\section*{When larger silanes diffuse more slowly: the size-independent loss rate in silylene growth}

Silylene, SiH$_2$, inserts into a silane with $n$ silicon atoms and turns it into one with $n+1$. If every size grows with the same constant and is lost at the same rate, the sizes follow a geometric distribution. The assumption examined here is the equal loss rate. In a stagnant zone the loss is diffusive, and diffusion slows as the molecule grows.

\subsection*{Where the assumption enters}

Let $c_n$ be the mean concentration of Si$_n$H$_{2n+2}$ in the zone, $s$ the silylene concentration, $k_i$ the insertion constant and $q_n$ the loss rate per molecule. The premises are these: insertion is irreversible, $k_i$ is the same for all $n$, $s$ is held fixed, and the feed holds the monomer concentration $c_1$ fixed. In the steady state, growth into size $n$ balances growth out of it plus loss:
\begin{equation}
k_i s\,c_{n-1} = (k_i s+q_n)\,c_n , \qquad n\ge 2 .
\label{eq:balance}
\end{equation}
The monomer loss rate $q_1$ does not appear in these equations; it affects the feed needed to hold $c_1$. The first loss rate that shapes the distribution is therefore that of disilane, $q_2$, which we call $q$.

Now set $q_n=q$ for all $n\ge2$. Each balance then gives the same ratio:
\begin{equation}
\frac{c_n}{c_{n-1}} = r = \frac{k_i s}{k_i s+q}, \qquad
\langle n\rangle_0=(1-r)\sum_{n=1}^{\infty} n\,r^{n-1}=\frac{1}{1-r}=1+\frac{k_i s}{q}.
\label{eq:geometric}
\end{equation}
The number mean $\langle n\rangle_0$ includes the monomer. The equal loss rate is what makes the ratio independent of $n$.

\subsection*{Dropping it: an exact balance first}

Write the loss rates as
\begin{equation}
q_n=q\,(1-\varepsilon\,\delta_n),\qquad \delta_2=0,\qquad 0\le\delta_n<1 .
\label{eq:delta}
\end{equation}
Here $\delta_n$ is the fractional reduction in loss relative to disilane. The parameter $\varepsilon$ counts orders: $\varepsilon=0$ is the equal-loss model and $\varepsilon=1$ restores the full size dependence.

Rearrange \eqref{eq:balance} as $k_i s\,(c_{n-1}-c_n)=q_n c_n$, multiply by $n-1$ and sum over $n\ge2$. Provided $\sum n\,c_n$ converges, the left side collapses, because
\begin{equation}
\sum_{n=2}^{\infty}(n-1)(c_{n-1}-c_n)
=\sum_{n=1}^{\infty}n\,c_n-\sum_{n=1}^{\infty}(n-1)\,c_n
=\sum_{n=1}^{\infty}c_n .
\end{equation}
Dividing by $q\sum c_n$ gives $k_i s/q=\langle (n-1)(1-\varepsilon\delta_n)\rangle$, or
\begin{equation}
\langle n\rangle = 1+\frac{k_i s}{q}+\varepsilon\,\langle (n-1)\,\delta_n\rangle .
\label{eq:exact}
\end{equation}
The average on the right is taken over the true distribution, so this is an exact relation but not yet a solution.

\subsection*{The first correction}

The last term of \eqref{eq:exact} already carries a factor $\varepsilon$. To first order, its average can therefore be taken over the geometric distribution:
\begin{equation}
\langle n\rangle \simeq \frac{1}{1-r}+\varepsilon\,\Delta_1,\qquad
\Delta_1=(1-r)\sum_{n=3}^{\infty}(n-1)\,r^{n-1}\,\delta_n .
\label{eq:first}
\end{equation}
The sum starts at trisilane because $\delta_2=0$. The ratio of neighbouring concentrations changes too:
\begin{equation}
\frac{c_n}{c_{n-1}}=\frac{r}{1-\varepsilon(1-r)\delta_n}
\simeq r\,\bigl[1+\varepsilon(1-r)\,\delta_n\bigr].
\label{eq:ratio}
\end{equation}

The sign of what \eqref{eq:first} leaves out follows as well. Suppose $\delta_n$ does not decrease with $n$. By \eqref{eq:ratio} every true ratio is at least $r$, so the true distribution gives more weight to large $n$ than the geometric one does. The quantity $(n-1)\delta_n$ does not decrease with $n$, so its true average is at least $\Delta_1$. The first-order mean is thus a lower bound on the full mean.

\subsection*{Diffusion loss in a stagnant zone}

Take a stagnant zone at 900 K and 10 kPa, with the silanes dilute in hydrogen. The model lets molecules leave by diffusion to surroundings that hold their concentration at zero, with
\begin{equation}
q_n=\frac{D_n}{\Lambda^2},
\end{equation}
where the diffusion length $\Lambda$ is the same for all sizes and is assumed to be 1 cm. For rigid spheres, the first Chapman--Enskog approximation gives
\begin{equation}
D_n=\frac{3}{8N\sigma_n^2}\sqrt{\frac{k_BT\,(m_n+m_g)}{2\pi\,m_n m_g}},\qquad
\sigma_n=\frac{d_1 n^{1/3}+d_g}{2},\qquad N=\frac{p}{k_BT}.
\label{eq:diffusion}
\end{equation}
Here $p$ is the pressure, $m_n$ the silane mass and $m_g$ the mass of H$_2$. The assumed diameters are $d_1=$ 4 \AA{} for the monomer and $d_g=$ 3 \AA{} for hydrogen. The factor $n^{1/3}$ is a further assumption: molecular volume proportional to the number of silicon atoms.

Both $\sigma_n^{-2}$ and the mass factor fall with $n$, so $\delta_n=1-D_n/D_2$ rises for $n\ge2$ and the lower bound applies. For large $n$, $D_n$ falls as $n^{-2/3}$. Then $\ln(c_{n-1}/c_n)=\ln(1+q_n/k_i s)$ also falls as $n^{-2/3}$, and its sum grows as $n^{1/3}$. The concentrations thus vanish faster than any power of $n$, which secures the convergence needed for \eqref{eq:exact} at $\varepsilon=1$.

For disilane, \eqref{eq:diffusion} gives $D_2=$ 22.5 cm$^2$/s and hence $q=$ 22.5 s$^{-1}$. With an assumed insertion constant of 10⁻¹⁰ cm$^3$/s and an assumed silylene concentration of 2.5 × 10¹¹ cm$^{-3}$, the growth rate is $k_i s=$ 25 s$^{-1}$. Loss is slow in the sense that $q<k_i s$. The equal-loss ratio is $r=$ 0.526.

The size dependence at $\varepsilon=1$ is as follows.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\delta_n$ & $c_n/c_{n-1}$, first order & $c_n/c_{n-1}$, full \\
\hline
2 & 0 & 0.526 & 0.526 \\
3 & 0.164 & 0.567 & 0.570 \\
4 & 0.266 & 0.592 & 0.602 \\
6 & 0.393 & 0.624 & 0.647 \\
\hline
\end{tabular}
\end{center}

\subsection*{How large the correction is}

The three levels of the model give these mean sizes:
\begin{itemize}
\item Equal loss rates: $\langle n\rangle_0=$ 2.11.
\item First correction: $\Delta_1=$ 0.257, which raises the mean to 2.37. The increase is 12.2 \% of the equal-loss mean.
\item Full solution of \eqref{eq:balance} with the same diffusion coefficients: $\langle n\rangle=$ 2.66.
\end{itemize}
The first correction accounts for 46.9 \% of the full shift. The rest comes from the feedback described above: slower loss shifts weight to larger molecules, whose loss is slower still.

This matters when a mean size is used to infer the ratio of growth to loss. The equal-loss formula reads that ratio as $\langle n\rangle-1$. Applied to the full model distribution, it returns 1.66, whereas the value put into the model is $k_i s/q=$ 1.11. The inferred ratio is too large by a factor of 1.49. By \eqref{eq:exact}, the excess is exactly $\langle(n-1)\delta_n\rangle$ at $\varepsilon=1$.

The distribution also changes shape. Since $q_n$ tends to zero in this model, the full ratio $k_i s/(k_i s+q_n)$ climbs towards 1 as $n$ grows. On a plot of $\ln c_n$ against $n$, the equal-loss model gives a straight line; the diffusive model gives a curve that flattens from trisilane onward. A single slope therefore cannot represent $k_i s/q$ for all sizes, while the first ratio, $c_2/c_1=r$, still gives it as $r/(1-r)$.

The plot below shows both distributions on a logarithmic scale, relative to the monomer, for the same stagnant zone at 900 K and 10 kPa with $k_i s/q=$ 1.11. They coincide for the monomer and disilane and separate from trisilane onward; at $n=12$ the full concentration is 9.5 times the equal-loss value.

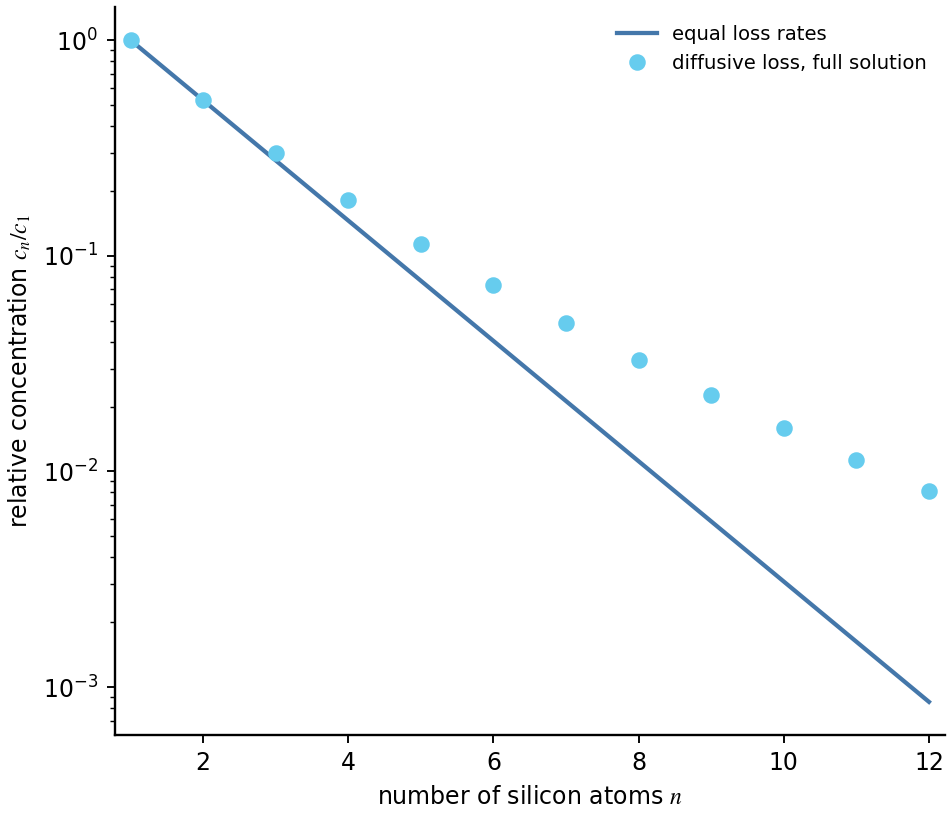

